# Worked problem: the apparent barrier of a disordered Si–SiO₂ interface

## Problem

Oxygen inserts into Si–Si bonds at a model Si–SiO₂ interface. Each bond that can take up oxygen is an insertion site with its own barrier $\varepsilon$. The model rests on three premises.

1. The sites act in parallel and independently. Each reacts once, by first-order kinetics, and all are unreacted at time $t=0$.
2. A site has the rate constant $r(\varepsilon)=\nu e^{-\beta\varepsilon}$, where $\beta=1/(k_BT)$. The prefactor $\nu$ includes the supply of oxidant. It is the same for all sites and is independent of temperature and time.
3. A site keeps its barrier until it reacts, and neither the barriers nor the number of sites depend on temperature. The barriers are independent draws from the Gaussian density

$$f(\varepsilon)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(\varepsilon-E)^2}{2s^2}\right].$$

Three of the data below are assumed parameters, so the numerical results are those of the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 700 °C | given |
| Standard deviation of the barriers | $s$ | 0.2 eV | given |
| Mean barrier | $E$ | 2.0 eV | assumed |
| Prefactor | $\nu$ | 1 × 10⁸ s⁻¹ | assumed |
| Sites per unit area | $n$ | 1 × 10¹⁴ cm⁻² | assumed |

Use $k_B$ = 8.617 × 10⁻⁵ eV/K. An italic $s$ is the standard deviation and an upright s is the second. Angle brackets denote an average over $f$. The initial number of insertions per unit area and time is $J_0=n\langle r\rangle$, and the **apparent barrier** is defined by the local slope of its Arrhenius plot:

$$E_a=-\frac{d\ln J_0}{d\beta}=k_BT^2\,\frac{d\ln J_0}{dT}.$$

**(a)** Find $\langle r\rangle$ and $J_0$. Compare them with the values for a uniform interface on which every barrier equals $E$.

**(b)** Find $E_a$ and the apparent prefactor, and identify the sites that carry the rate. What barrier follows from two initial rates taken at 650 °C and 750 °C?

**(c)** The Gaussian extends to negative barriers. How much do the results change when these are removed? Repeat the calculation of the barrier for an assumed broader distribution with $s$ = 0.5 eV.

**(d)** How many sites must a patch contain for its initial rate to have a relative standard deviation of 10 %? Examine square patches of side 10 nm and 10 µm.

**(e)** For how long does the rate stay within 10 % of $J_0$, and how does the barrier change as sites are used up?

## Solution

We write $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ for the standard normal density and $\Phi(z)=\int_{-\infty}^{z}\varphi(x)\,dx$ for its cumulative distribution. The absolute temperature is $T$ = 973.15 K, which gives

- $k_BT$ = (8.617 × 10⁻⁵ eV/K)(973.15 K) = 0.08386 eV,
- $\beta E$ = (2.0 eV)/(0.08386 eV) = 23.85,
- $a\equiv\beta s$ = (0.2 eV)/(0.08386 eV) = 2.385.

The pure number $a$ measures the disorder in units of the thermal energy.

### (a) Mean initial rate

The rates of parallel sites add, so the quantity to average is the rate constant:

$$\langle r\rangle=\frac{\nu}{s\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\left[-\frac{(\varepsilon-E)^2}{2s^2}-\beta\varepsilon\right]d\varepsilon .$$

Completing the square in the exponent gives

$$-\frac{(\varepsilon-E)^2}{2s^2}-\beta\varepsilon=-\frac{(\varepsilon-E+\beta s^2)^2}{2s^2}-\beta E+\frac{\beta^2s^2}{2}.\tag{1}$$

The first term on the right is the exponent of a shifted Gaussian of unchanged width, whose integral is $s\sqrt{2\pi}$. The other two terms do not contain $\varepsilon$. Hence

$$\boxed{\langle r\rangle=\nu\exp\left[-\frac{E}{k_BT}+\frac{s^2}{2k_B^2T^2}\right]}\tag{2}$$

The uniform interface has the rate constant $r_0=\nu e^{-\beta E}$, so Eq. (2) reads $\langle r\rangle=r_0e^{a^2/2}$. With the data,

- $r_0$ = (1 × 10⁸ s⁻¹) exp(−23.85) = 0.00439 s⁻¹,
- $e^{a^2/2}$ = exp(2.844) = 17.2,
- $\langle r\rangle$ = (0.00439 s⁻¹)(17.2) = 0.0754 s⁻¹,
- $J_0$ = (1 × 10¹⁴ cm⁻²)(0.0754 s⁻¹) = 7.54 × 10¹² cm⁻² s⁻¹.

The uniform interface starts at $nr_0$ = 4.39 × 10¹¹ cm⁻² s⁻¹, so disorder raises the initial rate by a factor of 17.2 at the same mean barrier. The direction of the change follows from pairing the equally probable barriers $E-\Delta$ and $E+\Delta$: their mean rate constant is $r_0\cosh\beta\Delta$, which exceeds $r_0$ for $\Delta\neq0$.

### (b) Apparent barrier

By premises 2 and 3, $n$, $\nu$, $E$ and $s$ are independent of $\beta$. Differentiating $\ln J_0=\ln(n\nu)-\beta E+\beta^2s^2/2$ therefore gives

$$\boxed{E_a=E-\frac{s^2}{k_BT}}\tag{3}$$

The shift is $s^2/(k_BT)$ = (0.2 eV)²/(0.08386 eV) = 0.477 eV, and

$E_a$ = 2.0 eV − 0.477 eV = **1.523 eV**.

**The sites that carry the rate.** Since $\partial r/\partial\beta=-\varepsilon r$, differentiating under the integral sign gives a second form of the same barrier:

$$E_a=\frac{\langle\varepsilon r\rangle}{\langle r\rangle}=\int\varepsilon\,w(\varepsilon)\,d\varepsilon,\qquad w(\varepsilon)=\frac{f(\varepsilon)\,r(\varepsilon)}{\langle r\rangle}.\tag{4}$$

Here $w(\varepsilon)\,d\varepsilon$ is the share of the initial insertions that occur at barriers within $d\varepsilon$. The apparent barrier is thus the mean barrier of the insertion events. By Eq. (1), $w$ is a Gaussian of standard deviation $s$ centred at $E-\beta s^2$, which lies $a$ standard deviations below the centre of $f$.

Because $w$ is symmetric about $E_a$, the sites with $\varepsilon<E_a$ carry half of the initial rate. Their share of all sites is

$p=\Phi(-a)$ = 0.854 %.

**Apparent prefactor.** Define $\nu_a$ by $\langle r\rangle=\nu_ae^{-\beta E_a}$. Equations (2) and (3) give

$$\nu_a=\nu\,e^{-\beta E+a^2/2}\,e^{\beta E-a^2}=\nu\,e^{-a^2/2}.$$

Numerically, $\nu_a$ = (1 × 10⁸ s⁻¹)/17.2 = 5.82 × 10⁶ s⁻¹. The tangent to the Arrhenius plot has both a lower barrier and a lower prefactor than the uniform interface.

A different quantity is the single barrier $E_r$ that reproduces the rate with the true prefactor, $\langle r\rangle=\nu e^{-\beta E_r}$. Equation (2) gives $E_r=E-s^2/(2k_BT)$ = 1.762 eV. Its shift is half that in Eq. (3). The two are related by $E_a=d(\beta E_r)/d\beta$, and the dependence of $E_r$ on $\beta$ supplies the other half.

**Two temperatures.** The Arrhenius plot is curved, with $d^2\ln J_0/d\beta^2=s^2$. The local barrier rises from 1.497 eV at 650 °C to 1.546 eV at 750 °C. If $\beta_1$ and $\beta_2$ belong to these temperatures, the chord between the two points gives

$$E_{12}=\frac{\ln[J_0(\beta_2)/J_0(\beta_1)]}{\beta_1-\beta_2}=E-s^2\,\frac{\beta_1+\beta_2}{2}.$$

This is Eq. (3) at the mean inverse temperature. With $\beta_1$ = 12.57 eV⁻¹ and $\beta_2$ = 11.34 eV⁻¹, the result is $E_{12}$ = 1.522 eV.

### (c) Removing the negative barriers

Cut the distribution at zero and normalise it again, so that the density is $f(\varepsilon)/\Phi(E/s)$ for $\varepsilon\ge0$. The integral of part (a) now runs over the positive part of the shifted Gaussian. That part has the weight $\Phi(z)$, where $z=E/s-\beta s=E_a/s$. Marking the truncated model with a plus sign, and keeping $\langle r\rangle$ and $E_a$ for Eqs. (2) and (3), we have

$$\langle r\rangle_+=\langle r\rangle\,\frac{\Phi(z)}{\Phi(E/s)}.$$

Since $dz/d\beta=-s$, the logarithmic derivative gives

$$E_{a+}=E_a+s\,\frac{\varphi(z)}{\Phi(z)}.\tag{5}$$

The ratio $\Phi(z)/\Phi(E/s)$ lies between $\Phi(z)$ and 1, so the cut lowers the rate by a fraction smaller than $1-\Phi(z)=\Phi(-z)$.

For our data, $z$ = (1.523 eV)/(0.2 eV) = 7.62. The fractional change in rate is below 1.3 × 10⁻¹⁴, and the barrier rises by 2.0 × 10⁻¹⁴ eV. Neither change reaches the digits quoted in (a) and (b).

For $s$ = 0.5 eV, Eq. (3) gives −0.981 eV and $z$ = −1.96, so most of $w$ lies at negative barriers. Equation (5) gives $E_{a+}$ = 0.189 eV instead, which is positive because it is a weighted mean of positive barriers. The negative value comes from a fraction $\Phi(-E/s)$ = 3.2 × 10⁻⁵ of the sites in the uncut Gaussian. The condition for Eqs. (2) and (3) to describe positive barriers must therefore be placed on the shifted distribution: $E-\beta s^2\gg s$.

The apparent barriers of the full and the cut Gaussian fall together below $E$ as the disorder grows, and they separate only when $E-\beta s^2$ becomes comparable to $s$. The curves are Eqs. (3) and (5) plotted against $s$ at fixed $E$ = 2.0 eV and $T$ = 700 °C. They are indistinguishable at $s$ = 0.2 eV, but Eq. (3) passes through zero at $s=\sqrt{Ek_BT}$ = 0.41 eV, whereas Eq. (5) flattens and stays positive.

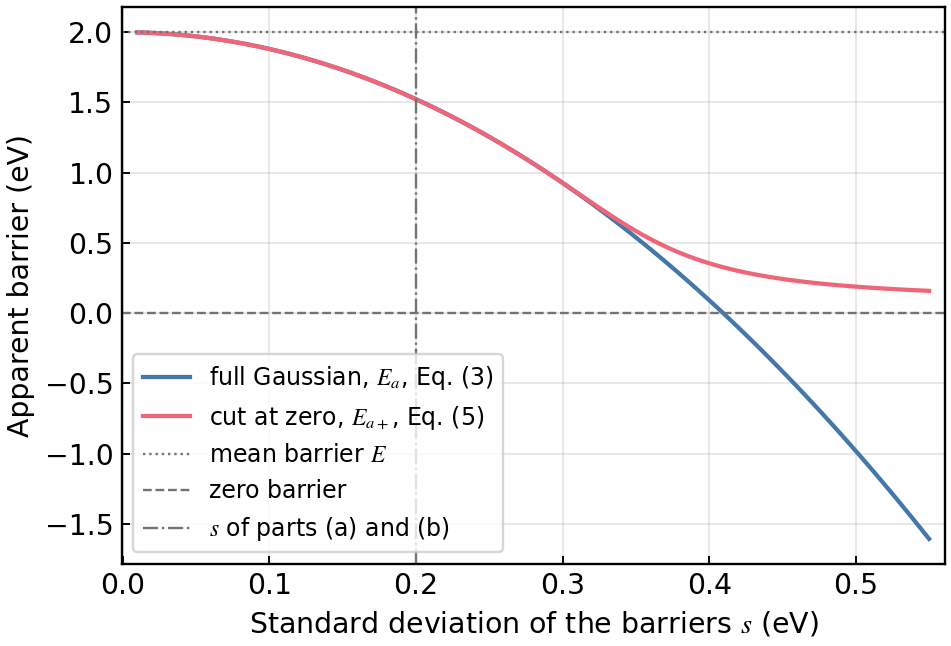

### (d) Sampling the low-barrier tail

**Scatter of the rate.** A patch with $N$ sites has the mean rate constant $\bar r=N^{-1}\sum_i r_i$, whose expectation is $\langle r\rangle$. Its variance requires $\langle r^2\rangle$, which follows from Eq. (2) on replacing $\nu$ by $\nu^2$ and $\beta$ by $2\beta$:

$$\langle r^2\rangle=\nu^2e^{-2\beta E+2a^2}=\langle r\rangle^2e^{a^2}.\tag{6}$$

The variances of independent sites add, so the relative standard deviation of $\bar r$ from patch to patch is

$$\delta=\sqrt{\frac{e^{a^2}-1}{N}}.$$

Here $e^{a^2}$ = 295.3. For $\delta$ = 0.1 the patch needs $N$ = (294.3)/(0.1)² = 2.94 × 10⁴ sites. At the density $n$ these fill a square of side $\sqrt{N/n}$ = 172 nm.

**Scatter of the barrier.** For one patch, the differentiation that led to Eq. (4) gives the apparent barrier $E_N=\sum_i\varepsilon_ir_i/\sum_ir_i$. Subtracting $E_a$,

$$E_N-E_a=\frac{\sum_i(\varepsilon_i-E_a)\,r_i}{\sum_ir_i}.$$

Each term in the numerator has zero mean, by Eq. (4), and the variance $\langle(\varepsilon-E_a)^2r^2\rangle$. Equation (1) with $2\beta$ shows that $fr^2$ is proportional to a Gaussian of width $s$ centred at $E_a-\beta s^2$. That variance is therefore $\langle r^2\rangle(s^2+\beta^2s^4)$.

As $N\to\infty$, the law of large numbers allows the denominator to be replaced by $N\langle r\rangle$. By the central limit theorem, $E_N$ then becomes normally distributed about $E_a$ with the standard deviation

$$\sigma_E=s\sqrt{\frac{(1+a^2)\,e^{a^2}}{N}}.$$

**The two patches.** The square of side 10 µm holds 1 × 10⁸ sites. It has $\delta$ = 0.17 %, and the large-$N$ formula gives $\sigma_E$ = 0.89 meV.

The square of side 10 nm holds 100 sites and has $\delta$ = 1.72, so the standard deviation of its rate exceeds the mean. With probability $(1-p)^N$ = 0.42 it contains no site below $E_a$. Since $E_N$ cannot be less than the lowest barrier present, every such patch has an apparent barrier above the value of Eq. (3).

### (e) Depletion of the fast sites

By premise 1, a site is still unreacted at time $t$ with probability $e^{-rt}$. The converted fraction and the rate per unit area are

$$X(t)=1-\langle e^{-rt}\rangle,\qquad J(t)=n\langle r\,e^{-rt}\rangle .$$

The inequality $1-rt\le e^{-rt}\le1$, together with Eq. (6), bounds the loss of rate:

$$0\le1-\frac{J(t)}{J_0}\le\frac{t}{\tau},\qquad\tau=\frac{\langle r\rangle}{\langle r^2\rangle}=\frac{e^{-a^2}}{\langle r\rangle}.$$

With the data, $\tau$ = 1/[(295.3)(0.0754 s⁻¹)] = 0.0449 s. The rate stays within 10 % of $J_0$ for at least 4.49 ms. For comparison, the sites of the uniform interface have the lifetime $1/r_0$ = 228 s.

To define a barrier at a later time, change the temperature suddenly by a small amount at time $t$. The surviving population $fe^{-rt}$ is the same just before and just after the jump. The derivative $-\partial\ln J/\partial\beta$ at this fixed population is

$$E_J(t)=\frac{\langle\varepsilon\,r\,e^{-rt}\rangle}{\langle r\,e^{-rt}\rangle},\qquad E_J(0)=E_a .$$

Differentiating with respect to time gives $dE_J/dt=-\mathrm{Cov}(\varepsilon,r)$, where the covariance is taken with the normalised weight proportional to $fre^{-rt}$. It is negative because $r$ decreases with $\varepsilon$, so $E_J$ rises with time.

At $t=0$ the weight is $w$. The mean of $r$ is then $1/\tau$ and the mean of $\varepsilon r$ is $(E_a-\beta s^2)/\tau$. The initial slope of $E_J$ is therefore $\beta s^2/\tau$ = 10.6 eV/s.

For later times, substitute $\varepsilon=E+sx$, so that $r=r_0e^{-ax}$, and integrate numerically over $x$ with the density $\varphi(x)$:

| $t$ (s) | $X$ | $J/J_0$ | $E_J$ (eV) |
|---|---|---|---|
| 0 | 0 | 1 | 1.523 |
| 0.001 | 7.48 × 10⁻⁵ | 0.985 | 1.529 |
| 0.1 | 0.00609 | 0.712 | 1.607 |
| 10 | 0.171 | 0.121 | 1.828 |
| 1000 | 0.776 | 0.00151 | 2.134 |

After 0.1 s, with 0.61 % of the sites converted, the rate has fallen by 29 % and the barrier has risen by 0.084 eV. After 1000 s the barrier exceeds the mean $E$ of the original distribution. The value $E_a$ = 1.52 eV thus belongs to an interface that obeys premises 1–3 and whose rate-carrying tail is positive ($E-\beta s^2\gg s$), sampled ($N\gg(1+a^2)e^{a^2}$) and not yet consumed ($t\ll\tau$).